## Turnaround dose error from scan-amplifier lag

A triangular command of period $T$ drives an electrostatic scanner through an amplifier of time constant $\tau$. The beam position along the fast-scan axis is $x$, with $x=0$ at the wafer centre, and the velocity is $w=dx/dt$. The command has constant speed $v$ between reversals. The clock reads $t=0$ when the command reverses at its left end, and one leg is the half-period $0<t<T/2$ that follows.

Five premises hold throughout.

- The amplifier is linear and of first order.
- The scanner has run long enough to be periodic.
- The beam current $I$ is constant.
- The beam is narrow along $x$, so that the local dose depends on the local speed.
- The ions are singly charged and non-relativistic, and the plate voltage is constant during the flight of one ion.

### Problem 1. From plate voltage to beam position

An ion of charge $q$ and kinetic energy $E$ enters midway between two parallel plates, along their axis. The plates have length $L$ and gap $d$, and the voltage between them is $V$. The field is uniform between the plates and zero outside. The wafer plane lies at a distance $D$ from the plate centre. A thin collimating element directly in front of the wafer makes the beam parallel without shifting it. Find $x$ as a function of $V$, and the equation that links $x$ to the commanded position $x_c$.

**Solution.** Let $m$ be the ion mass and $v_z$ the axial velocity, so that $E=mv_z^2/2$. The transverse acceleration is $qV/(md)$ and acts for the time $L/v_z$. At the plate exit the slope of the path and the displacement are

$$
\theta'=\frac{qVL}{m d v_z^2}=\frac{qVL}{2dE},\qquad x_{\rm exit}=\frac{qV}{2md}\frac{L^2}{v_z^2}=\theta'\frac L2 .
$$

The remaining distance $D-L/2$ adds $\theta'(D-L/2)$. The sum is

$$
x=KV,\qquad K=\frac{qLD}{2dE}.
$$

Let $V_c$ be the command voltage, already multiplied by the amplifier's static gain. A first-order amplifier obeys $\tau\,dV/dt+V=V_c$. Multiplication by the constant $K$ gives

$$
\tau\frac{dx}{dt}+x=x_c ,\qquad x_c=KV_c. \tag{1}
$$

The ion energy enters $K$ but not $\tau$. At a fixed geometry and a fixed scan width, the plate voltage is therefore proportional to $E$, while the lag equation for the position is the same at every energy.

### Problem 2. Speed after a reversal

Find the periodic velocity $w(t)$ on the leg $0<t<T/2$.

**Solution.** Differentiating (1) gives $\tau\,dw/dt+w=dx_c/dt$, and on this leg $dx_c/dt=+v$. The general solution is

$$
w(t)=v\left[1-A\,e^{-t/\tau}\right]
$$

with a constant $A$. The drive changes sign after each half-period, so the periodic response does too: $w(T/2)=-w(0)$. With $p=e^{-T/(2\tau)}$ this condition reads

$$
1-Ap=-(1-A)\quad\Longrightarrow\quad A=\frac{2}{1+p}.
$$

Hence

$$
w(t)=v\left[1-\frac{2\,e^{-t/\tau}}{1+e^{-T/(2\tau)}}\right]. \tag{2}
$$

Any other solution of the driven equation differs from this one by a term proportional to $e^{-t/\tau}$ that continues through all later legs and decays. Equation (2) is therefore the state that the scanner reaches from any start.

The same result follows from the history of the command. The response weights the command speed at an earlier time $t-t'$ by $e^{-t'/\tau}/\tau$. The current leg contributes $v(1-e^{-t/\tau})$. The earlier legs have alternating signs and contribute

$$
v e^{-t/\tau}\sum_{k=1}^{\infty}(-1)^k\left(p^{\,k-1}-p^{\,k}\right)=-v e^{-t/\tau}\,\frac{1-p}{1+p}.
$$

The two contributions add up to (2), because $1+(1-p)/(1+p)=2/(1+p)$.

At $t=0$ the velocity is $-v(1-p)/(1+p)$. The beam still moves to the left when the command has already turned to the right.

### Problem 3. Where and when the beam turns

Find the beam position on the leg, the time $t_0$ of the beam's own reversal, and the half-width $x_m$ of the beam's motion.

**Solution.** The command runs from $-vT/4$ to $+vT/4$, so $x_c=-vT/4+vt$. Equation (1) gives $x=x_c-\tau w$, or

$$
x(t)=-\frac{vT}{4}+vt-v\tau\left[1-A e^{-t/\tau}\right]. \tag{3}
$$

The beam turns when $w=0$:

$$
t_0=\tau\ln A .
$$

Since $1<A<2$, this time is positive and less than $\tau\ln 2$. At the turning point the term $\tau w$ vanishes, so the beam sits at the commanded position of that moment. The half-width of the motion is

$$
x_m=\frac{vT}{4}-v\tau\ln A . \tag{4}
$$

The lag thus shortens the scan by $v\tau\ln A$ at each end. For $T\gg\tau$ the constant $A$ tends to 2 and the loss tends to $v\tau\ln2$.

### Problem 4. Single-leg dose error and overscan time

Define the single-leg dose error $\delta$ as the relative excess of the ions deposited per unit length over the value for a beam of speed $v$. Define the overscan time $t_e$ as the time from the command reversal to the moment at which the returning beam enters the wafer. Find the smallest $t_e$ that keeps $\delta\le\epsilon$ on the whole wafer during this leg.

**Solution.** In a time $dt$ the beam delivers $I\,dt/q$ ions over the length $|w|\,dt$. The line density is $I/(q|w|)$. For $t>t_0$ the velocity is positive, and

$$
\delta(t)=\frac{v}{w(t)}-1=\frac{A e^{-t/\tau}}{1-A e^{-t/\tau}}. \tag{5}
$$

This is positive, so the slow beam near the turn overdoses. It falls as $t$ grows, so the largest error of the leg on the wafer occurs at entry. Setting $\delta(t_e)=\epsilon$ gives $Ae^{-t_e/\tau}=\epsilon/(1+\epsilon)$ and

$$
t_e=\tau\ln\frac{A(1+\epsilon)}{\epsilon}. \tag{6}
$$

For $T\gg\tau$ one has $A\to2$. For small $\epsilon$ the term $\tau\ln(1+\epsilon)$ tends to zero, and the leading form is

$$
t_e\simeq\tau\ln\frac{2}{\epsilon}. \tag{7}
$$

Two consequences follow.

1. Inserting the time (7) into (5) with $A=2$ gives $\delta=\epsilon/(1-\epsilon)$. The leading form thus exceeds the tolerance by $\epsilon^2/(1-\epsilon)$, which is of second order. The factor $1+\epsilon$ in (6) removes this excess.
2. Since $A<2$ for every finite $T$, the choice $t_e=\tau\ln[2(1+\epsilon)/\epsilon]$ satisfies the tolerance for every period that leaves room for the wafer.

The origin of the clock matters. Counted from the beam's own turning point, the waiting time is $t_e-t_0=\tau\ln[(1+\epsilon)/\epsilon]$. The factor 2 in (7) belongs to a clock that starts at the command reversal.

### Problem 5. Overscan distance, lost time and the dose of two legs

The wafer extends from $-R$ to $+R$ on the scanned diameter.

(a) Find the command speed $v$ for which the returning beam enters the wafer at $t_e$, and the distance between the beam's turning point and the wafer edge.

(b) For $T\gg\tau$, find the fraction of the period that the beam spends off this diameter.

(c) The wafer also moves slowly at speed $u_s$ perpendicular to the fast scan. The beam is tall enough for the deposits of successive periods to merge into a constant along the slow axis. Find the nominal areal dose of one slow pass and the dose error at the wafer edge.

**Solution.** (a) At entry (5) gives $w(t_e)=v/(1+\epsilon)$. With $x=x_c-\tau w$ the condition $x(t_e)=-R$ becomes

$$
R=v\left[\frac T4-t_e+\frac{\tau}{1+\epsilon}\right]
\quad\Longrightarrow\quad
v=\frac{R}{T/4-t_e+\tau/(1+\epsilon)} . \tag{8}
$$

The bracket must be positive, which is the condition that the period leaves room for the wafer. The distance from the turning point to the edge is $x_m-R$. From (4), (6) and (8),

$$
x_m-R=v\tau\left[\ln\frac{1+\epsilon}{\epsilon}-\frac{1}{1+\epsilon}\right]. \tag{9}
$$

The constant $A$ has cancelled. At a given $v$, the free distance depends on the period no further.

(b) Let the outgoing beam leave the wafer at the time $-s$, before the command reversal. For $T\gg\tau$ the transient of the previous turn has died out there, so $w=-v$ and $x=-vT/4+vs+v\tau$. Equating this to $-R$ and using (8) gives

$$
s=t_e-\tau\,\frac{2+\epsilon}{1+\epsilon}. \tag{10}
$$

This form requires $s\ge0$. Each turn costs the time $t_e+s$ and each period has two turns, so the lost fraction is

$$
\eta=\frac{2(t_e+s)}{T}=\frac{2\tau}{T}\left[2\ln\frac{2(1+\epsilon)}{\epsilon}-\frac{2+\epsilon}{1+\epsilon}\right]. \tag{11}
$$

At fixed $\tau$ and $\epsilon$ it is proportional to the scan frequency.

(c) In one period the wafer advances by $u_sT$, and two legs deposit $2I/(qv)$ ions per unit length. The nominal dose is

$$
\Phi_0=\frac{2I}{q\,v\,u_s T}. \tag{12}
$$

At the edge the returning leg has the excess $\epsilon$, while the excess of the outgoing leg tends to zero for $T\gg\tau$. The mean of both is $\epsilon/2$. Elsewhere on the wafer each leg has an excess of at most $\epsilon$, and so has their mean. The single-leg tolerance therefore bounds the error of the summed dose.

### Problem 6. A fast scan of high-energy phosphorus

A model implanter scans $\mathrm{P^+}$ ions of 1 MeV at 100 Hz, counted in full triangular periods. The wafer radius is 150 mm, and the single-leg tolerance is 0.5 %. The amplifier time constant is assumed to be 0.1 ms. The assumed plates are 0.4 m long with a gap of 60 mm, and the assumed distance from plate centre to wafer is 2 m. The beam current is assumed to be 0.1 mA and the slow speed 100 mm/s.

(a) Find the overscan time, the command speed, the scan widths and the lost fraction.

(b) Find the plate voltage and the nominal dose of one slow pass.

(c) Compare three tolerances.

(d) The command and the wafer stay as designed in (a), but the time constant is now assumed to be 0.12 ms. Find the new single-leg error at the edge.

**Solution.** (a) The period is 10 ms, and $e^{-T/(2\tau)}$ is 1.93 × 10⁻²². The limit $A=2$ is therefore used. The leading form (7) gives 0.5991 ms, and (6) gives

$t_e$ = 0.5996 ms.

With the leading form the entry error would be 0.5025 %. Equation (8) yields a command speed of 75.0 m/s. The results for the geometry are:

| Quantity | Value |
|---|---|
| half-width of the command, $vT/4$ | 188 mm |
| half-width of the beam motion, $x_m$ | 182 mm |
| turning point to wafer edge, $x_m-R$ | 32.3 mm |
| exit before the command reversal, $s$ | 0.400 ms |
| lost fraction of the period, $\eta$ | 20.0 % |

(b) The deflection constant of Problem 1 is $K$ = 6.67 mm/kV. The command amplitude corresponds to 28.1 kV between the plates, and the lagged output peaks at 27.3 kV. At this peak the beam leaves the plates 18.2 mm off axis, which is less than half the gap.

With an ion mass of 30.97 amu, the flight from the plate entrance to the wafer takes 881 ns. During this time $e^{-t/\tau}$ falls by 0.88 %. The premise of a constant plate voltage during the flight neglects this change.

Equation (12) gives a nominal dose of 1.66 × 10¹² cm$^{-2}$ per slow pass. At the wafer edge on the scanned diameter, the summed dose lies 0.25 % above it.

(c) Each row uses (6), (8) and (11) with its own tolerance.

| Tolerance (%) | $t_e$ (ms) | $v$ (m/s) | $\eta$ (%) |
|---|---|---|---|
| 2 | 0.462 | 70.2 | 14.5 |
| 0.5 | 0.600 | 75.0 | 20.0 |
| 0.1 | 0.760 | 81.5 | 26.4 |

By (7), a tolerance ten times tighter adds $\tau\ln10$ = 0.230 ms to the overscan time in leading order. The command must then run faster to cover the same wafer in the remaining time.

(d) The distance $vT/4-R$ between the command's turning point and the wafer edge is now fixed. With the new time constant $\tau'$ and $y=t/\tau'$, equation (3) with $A=2$ gives the entry condition

$$
y-1+2e^{-y}=\frac{vT/4-R}{v\tau'} .
$$

The left side increases for $y>\ln2$, so there is one root after the beam's turn. It is $y$ = 5.156, which means entry at 0.619 ms. Equation (5) then gives a single-leg error of 1.17 %. This is more than twice the design tolerance, although the time constant has grown by 20 %. The error depends on the lag through an exponential, so the time constant used for the overscan must be the largest one that the amplifier is allowed to have.

The time constant $\tau'$ is varied in the plot of the single-leg error at the wafer edge, while the scan frequency of 100 Hz, the command speed of 75.0 m/s and the wafer radius of 150 mm stay fixed. The error meets the tolerance of 0.5 % at the design value of 0.1 ms and rises ever more steeply beyond it.

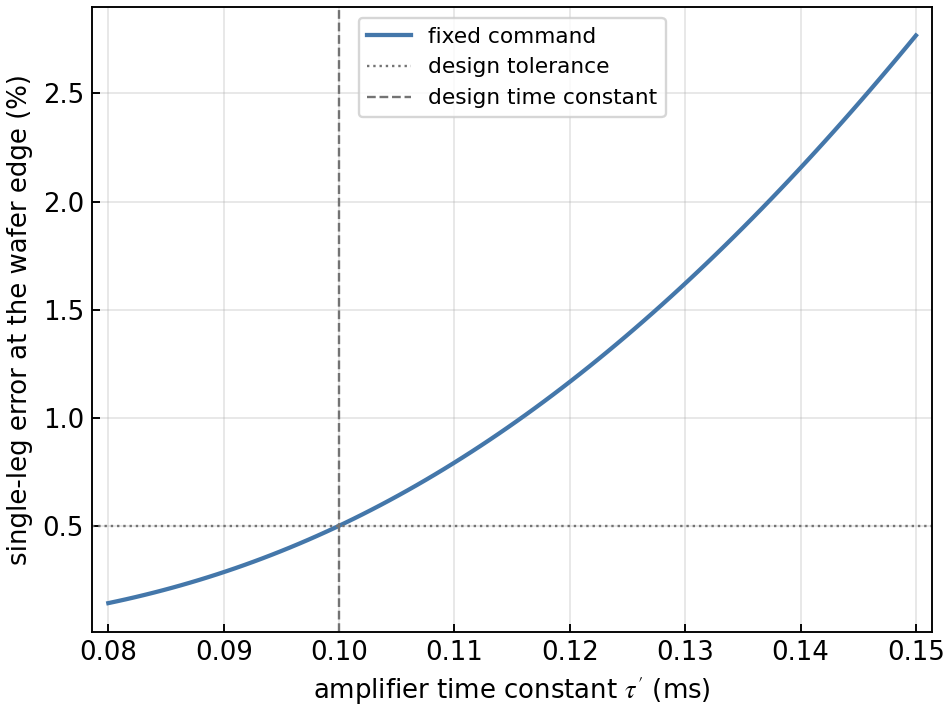

